Two electrodes, A and B, sense each other through a metal plate wired to nothing. As the device warms, the insulation on either side of the plate responds more strongly to electric fields, and the coupling grows. The insulation between plate and ground does the opposite: as it warms, it ties the plate more firmly to ground and weakens the coupling. A well-chosen ground insulator can therefore cancel the drift. Which one, and how much of it, if the coupling must stay above the dashed line in the lower panel?

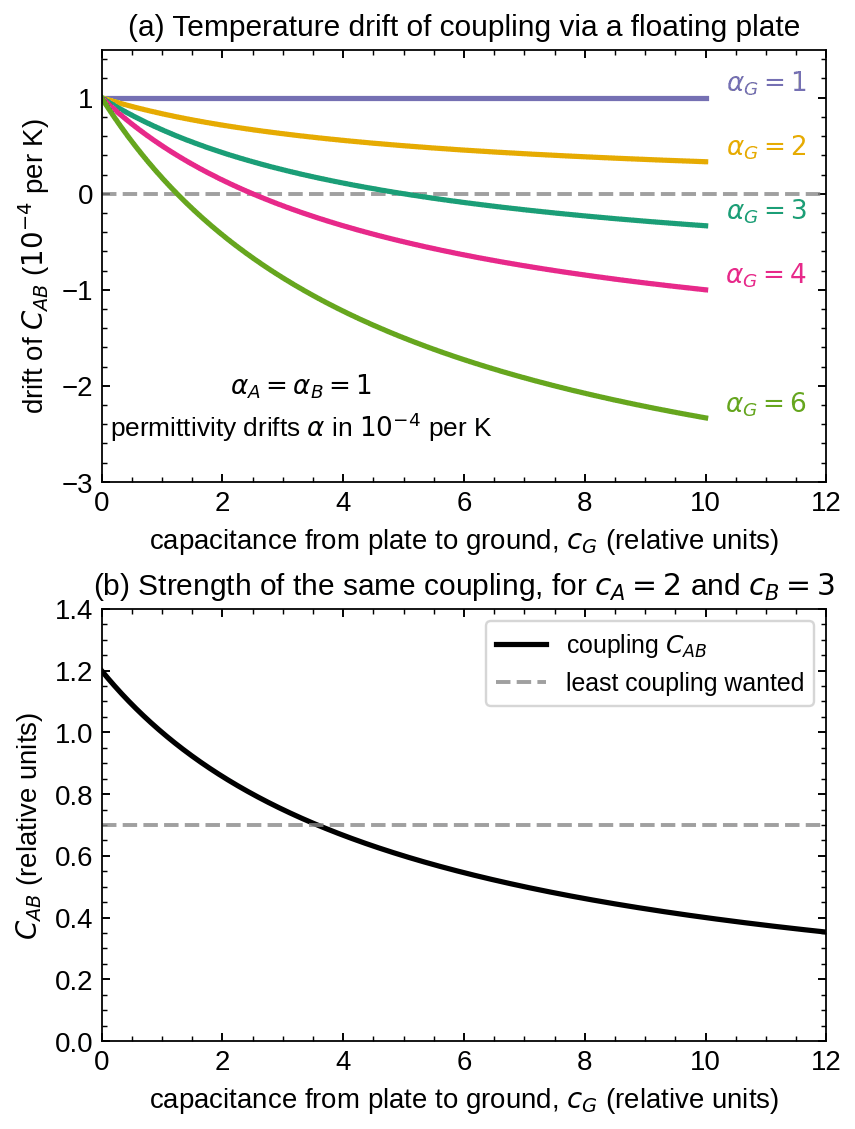

Start with that lower panel. The black curve meets the limit at a ground capacitance $c_G$ of about 3.6, so the design must lie to the left of this.

Now carry that limit up to the top panel, where each curve is an insulator with its own temperature drift $\alpha_G$, and look for crossings of the zero line. The yellow material, drifting twice as fast as the insulation at A and B, never gets there. With a very large $c_G$, two warming gains face one warming loss, so a factor of two only just balances them, and by then hardly any coupling is left. Teal does cross, but too far right. Magenta and green remain.

Green keeps more coupling, but it cuts through zero more steeply. Suppose $c_G$ comes out half a unit too large. Magenta then drifts by about $-0.1$, green by about $-0.3$, in units of $10^{-4}$ per kelvin. For a steady device that forgives such errors, choose magenta and set $c_G$ where its curve crosses zero. If your errors are instead a fixed percentage of $c_G$, magenta's advantage becomes small, and green's stronger coupling may decide.

The curves come from an ideal circuit model in which A and B couple only through the plate and nothing changes shape on warming. Thermal expansion would shift the crossing.